# Product stoichiometry and diffusivity from diffusion-limited reactant uptake

## Statement

A gaseous reactant diffuses down a straight via of depth $L$ and is consumed at the floor. Each consumed molecule returns $n$ gas molecules. Let $y_0$ be the reactant mole fraction at the mouth, $C$ the total number density and $D$ the effective diffusivity. The inward reactant flux is

$$J=Q\,\varphi(y_0;n),\qquad Q=\frac{DC}{L},\qquad \varphi(y;n)=\frac{\ln[1+(n-1)y]}{n-1},$$

with $\varphi(y;1)=y$ by continuity.

Two fluxes determine both unknowns. Let $J_a$ be measured at $y_a<1$ and $J_b$ at $y_b=1$, with equal $L$, $C$ and $D$. Then $n$ is the single positive root of

$$\frac{\varphi(y_b;n)}{\varphi(y_a;n)}=\frac{J_b}{J_a},$$

and the diffusivity follows as

$$D=\frac{J_bL}{C\,\varphi(y_b;n)}.$$

The root exists for every ratio $J_b/J_a>1$.

**Premises.** The gas is ideal, isothermal and isobaric, and transport is by continuum diffusion with one $D$ for all species. The via has a constant cross-section and inert sidewalls. The flux is quasi-steady, and the motion of the floor is left out of the gas balance. The floor consumes every arriving reactant molecule, so the reactant fraction there is zero. The coordinate $z$ runs from the mouth, $z=0$, to the floor, $z=L$, and inward fluxes are positive.

## Problem

Chlorine etches silicon at the floor of a via 200 µm deep. The temperature is 700 K and the total pressure is 50 kPa. The gas at the mouth is chlorine diluted with argon. The flux is the number of Cl₂ molecules consumed per unit mouth area and time, read as the floor passes the stated depth. The readings below were made for the exercise and rounded as data are.

| Reading | $y_0$ | $J$ (cm⁻² s⁻¹) |
|---|---:|---:|
| a | 0.2 | 5.75 × 10¹⁹ |
| c | 0.6 | 1.93 × 10²⁰ |
| b | 1 | 3.75 × 10²⁰ |

Each flux has a relative standard error of 1 %. The diluted mole fractions $y_a$ and $y_c$ each have a relative standard error of 0.5 %, while $y_b$ belongs to pure chlorine and is taken as exact. These errors are independent. The common depth has a relative standard error of 1 %, and pressure and temperature are taken as exact.

All consumed chlorine leaves as a single gaseous product with $b$ chlorine atoms per molecule. Find $n$, $b$ and $D$ from readings a and b, with their errors, and test the model on reading c.

## Proof of the flux law

The reactant flux is $J$ and the product flux is $-nJ$. The diluent has no net flux, so the total flux is $(1-n)J$. The reactant moves with this total flow and by diffusion:

$$J=(1-n)J\,y-CD\,\frac{dy}{dz}.$$

Collecting the terms in $J$ gives

$$J\,[1+(n-1)y]=-CD\,\frac{dy}{dz}.$$

Because the sidewalls are inert and the cross-section is constant, $J$ does not depend on $z$. Integration from $y=y_0$ at the mouth to $y=0$ at the floor gives

$$JL=CD\int_0^{y_0}\frac{du}{1+(n-1)u}=CD\,\varphi(y_0;n),$$

which is the stated law. Stopping the integration at depth $z$ gives the profile

$$1+(n-1)y(z)=[1+(n-1)y_0]^{\,1-z/L}.$$

For $n<1$ the total flow is directed inward. The integrand then exceeds one for $u>0$, so $\varphi(y_0;n)>y_0$: the flow raises the reactant flux above its value at $n=1$.

## Proof that the root is unique

Define the sensitivity of the logarithmic flux to $n$:

$$G(y)=\frac{\partial\ln\varphi}{\partial n}
=\frac{y}{[1+(n-1)y]\ln[1+(n-1)y]}-\frac1{n-1}.$$

Differentiating the integral form of $\varphi$ instead gives

$$G(y)=-\frac{\displaystyle\int_0^y\frac{u}{1+(n-1)u}\,\frac{du}{1+(n-1)u}}{\displaystyle\int_0^y\frac{du}{1+(n-1)u}}.$$

Thus $-G(y)$ is the mean of $u/[1+(n-1)u]$ over $0<u<y$ with the positive weight $1/[1+(n-1)u]$. The averaged function has the derivative $1/[1+(n-1)u]^2>0$, so it increases with $u$. Extending the interval therefore raises the mean, and $G(y_b)<G(y_a)$ for $y_b>y_a$.

Consequently $\ln[\varphi(y_b;n)/\varphi(y_a;n)]$ has the derivative $G(y_b)-G(y_a)<0$, and the ratio falls strictly with $n$. For $y_b=1$ it diverges as $n\to0$, because $\varphi(1;n)=\ln n/(n-1)$ diverges while $\varphi(y_a;n)$ stays finite. It tends to one as $n\to\infty$, because both logarithms then grow as $\ln n$. By continuity each flux ratio above one is reached at exactly one positive $n$.

## Solution

The flux ratio is $J_b/J_a=$ 6.522. Solving the ratio equation gives

$n=$ 0.511.

A Cl₂ molecule brings two chlorine atoms, and a product molecule removes $b$ of them. Chlorine conservation therefore requires $nb=2$, so

$b=2/n=$ 3.91.

The ideal-gas density is $C=p/(k_BT)=$ 5.17 × 10¹⁸ cm⁻³. With $\varphi(y_b;n)=$ 1.373, the diffusivity is

$D=$ 1.056 cm² s⁻¹.

## How the errors carry through

Let $\epsilon_i$ be the relative error of flux $J_i$ and $\eta_i$ that of mole fraction $y_i$. To first order in the errors, the fitted law gives

$$\epsilon_i=\delta\ln Q+G_i\,\delta n+H_i\eta_i,\qquad
H_i=\frac{\partial\ln\varphi}{\partial\ln y}\bigg|_{y_i}
=\frac{y_i}{[1+(n-1)y_i]\,\varphi(y_i;n)}.$$

Here $G_i=G(y_i)$. Combine the errors of one reading into $e_i=\epsilon_i-H_i\eta_i$. Solving the two equations for readings a and b gives

$$\delta n=\frac{e_b-e_a}{G_b-G_a},\qquad
\delta\ln Q=\frac{G_be_a-G_ae_b}{G_b-G_a}.$$

Let $\sigma_J$ and $\sigma_{y,i}$ be the relative standard errors of flux and mole fraction. Independence gives $e_i$ the variance $s_i^2=\sigma_J^2+H_i^2\sigma_{y,i}^2$, with $\sigma_{y,b}=0$. Hence

$$\sigma_n=\frac{\sqrt{s_a^2+s_b^2}}{|G_b-G_a|},\qquad
\sigma_{\ln Q}=\frac{\sqrt{G_b^2s_a^2+G_a^2s_b^2}}{|G_b-G_a|}.$$

Since $D=QL/C$, the independent depth error $\sigma_L$ adds in quadrature:

$$\sigma_{\ln D}^2=\sigma_{\ln Q}^2+\sigma_L^2.$$

Differentiating $b=2/n$ gives $\sigma_b=2\sigma_n/n^2$.

For the readings, $G_a=$ −0.109 and $G_b=$ −0.869. The results with their standard errors are:

| Quantity | Value | Standard error |
|---|---:|---:|
| $n$ | 0.511 | 0.020 |
| $b$ | 3.91 | 0.15 |
| $D$ (cm² s⁻¹) | 1.056 | 0.017 |

The value $b=4$ lies within one standard error of the estimate. The neighbouring integers 3 and 5 lie more than five standard errors away. With one silicon atom per product molecule, the product is therefore identified as SiCl₄, and the reaction is

$$\mathrm{Si}+2\,\mathrm{Cl_2}\rightarrow\mathrm{SiCl_4},\qquad n=\tfrac12.$$

The condition of one silicon atom is a separate premise, because the fluxes determine the number of chlorine atoms per molecule and leave the number of silicon atoms open.

## Test on the third reading

The fit to readings a and b predicts $J_c=Q\varphi(y_c;n)=$ 1.94 × 10²⁰ cm⁻² s⁻¹. The logarithm of measured over predicted flux is −0.52 %. Its error is

$$e_c-w_ae_a-w_be_b,\qquad
w_a=\frac{G_b-G_c}{G_b-G_a},\qquad
w_b=\frac{G_c-G_a}{G_b-G_a},$$

as follows by inserting $\delta n$ and $\delta\ln Q$ into $\delta\ln Q+G_c\delta n$. The standard error of the difference is therefore $\sqrt{s_c^2+w_a^2s_a^2+w_b^2s_b^2}=$ 1.4 %. The difference is smaller than this, so reading c agrees with the model.

Reading c falls on the upward-bending curve fitted to readings a and b, while the straight line for $n=1$ through reading a passes below both c and b. Plotted is the flux $J$ against the mole fraction $y_0$ at the mouth, for a depth of 200 µm, a temperature of 700 K and a pressure of 50 kPa. The fitted curve has $n=$ 0.511.

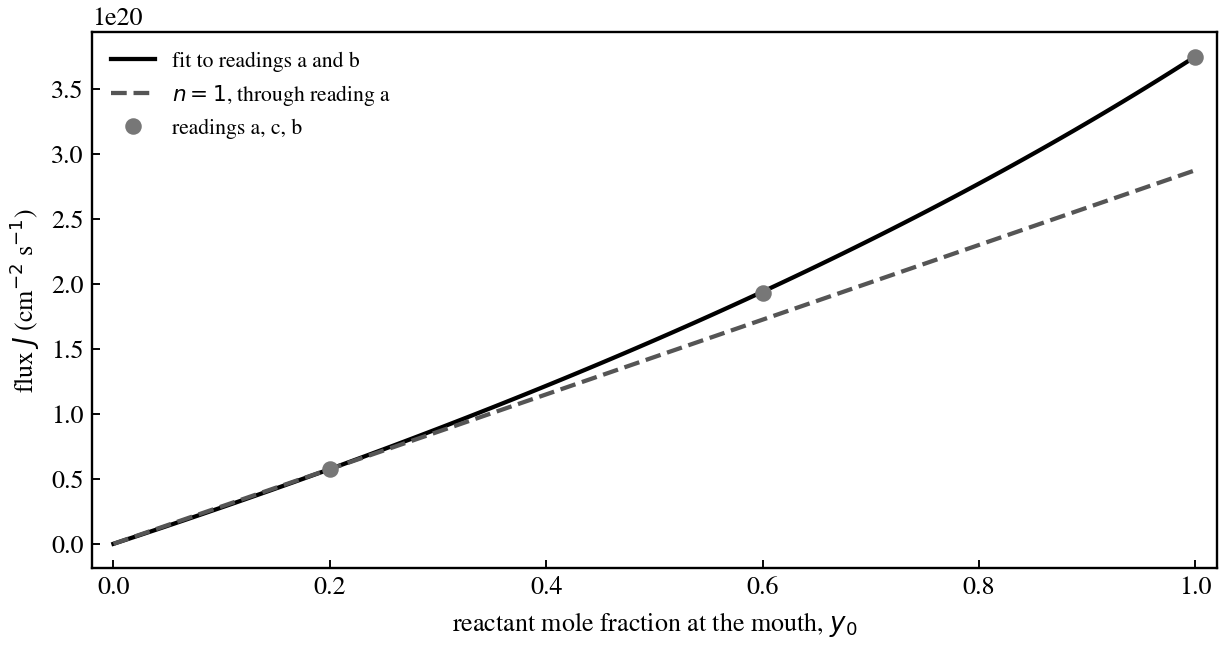

## Diffusivity with the stoichiometry fixed

Once $n=1/2$ is adopted, the flux law becomes

$$J=-\frac{2DC}{L}\ln\left(1-\frac{y_0}{2}\right).$$

Each reading now gives its own $Q_i=J_i/\varphi(y_i;\tfrac12)$. Evaluate the $s_i$ at $n=1/2$ and minimise $\sum_i(\ln Q_i-\ln Q)^2/s_i^2$. Setting the derivative with respect to $\ln Q$ to zero gives

$$\ln Q=\frac{\sum_i s_i^{-2}\ln Q_i}{\sum_i s_i^{-2}},\qquad
\sigma_{\ln Q}^2=\frac1{\sum_i s_i^{-2}}.$$

All three readings together yield $D=$ 1.049 cm² s⁻¹, with a standard error of 0.012 cm² s⁻¹ after the depth error is added. This agrees with the two-parameter estimate within the latter's standard error, and its relative error is smaller.

## What the data give without Stefan flow

Omitting the total flow amounts to setting $n=1$, so that $J=DCy_0/L$. Reading a would then give $D=$ 1.11 cm² s⁻¹ and reading b would give $D=$ 1.45 cm² s⁻¹. Depth and density cancel in the ratio of these values. The logarithm of the ratio has the standard error $\sqrt{2\sigma_J^2+\sigma_{y,a}^2}$, and it differs from zero by more than ten such errors. The readings thus exclude $n=1$ under the stated premises. For pure chlorine and $n=1/2$, the omission multiplies the inferred diffusivity by $\varphi(1;\tfrac12)=2\ln2=$ 1.39.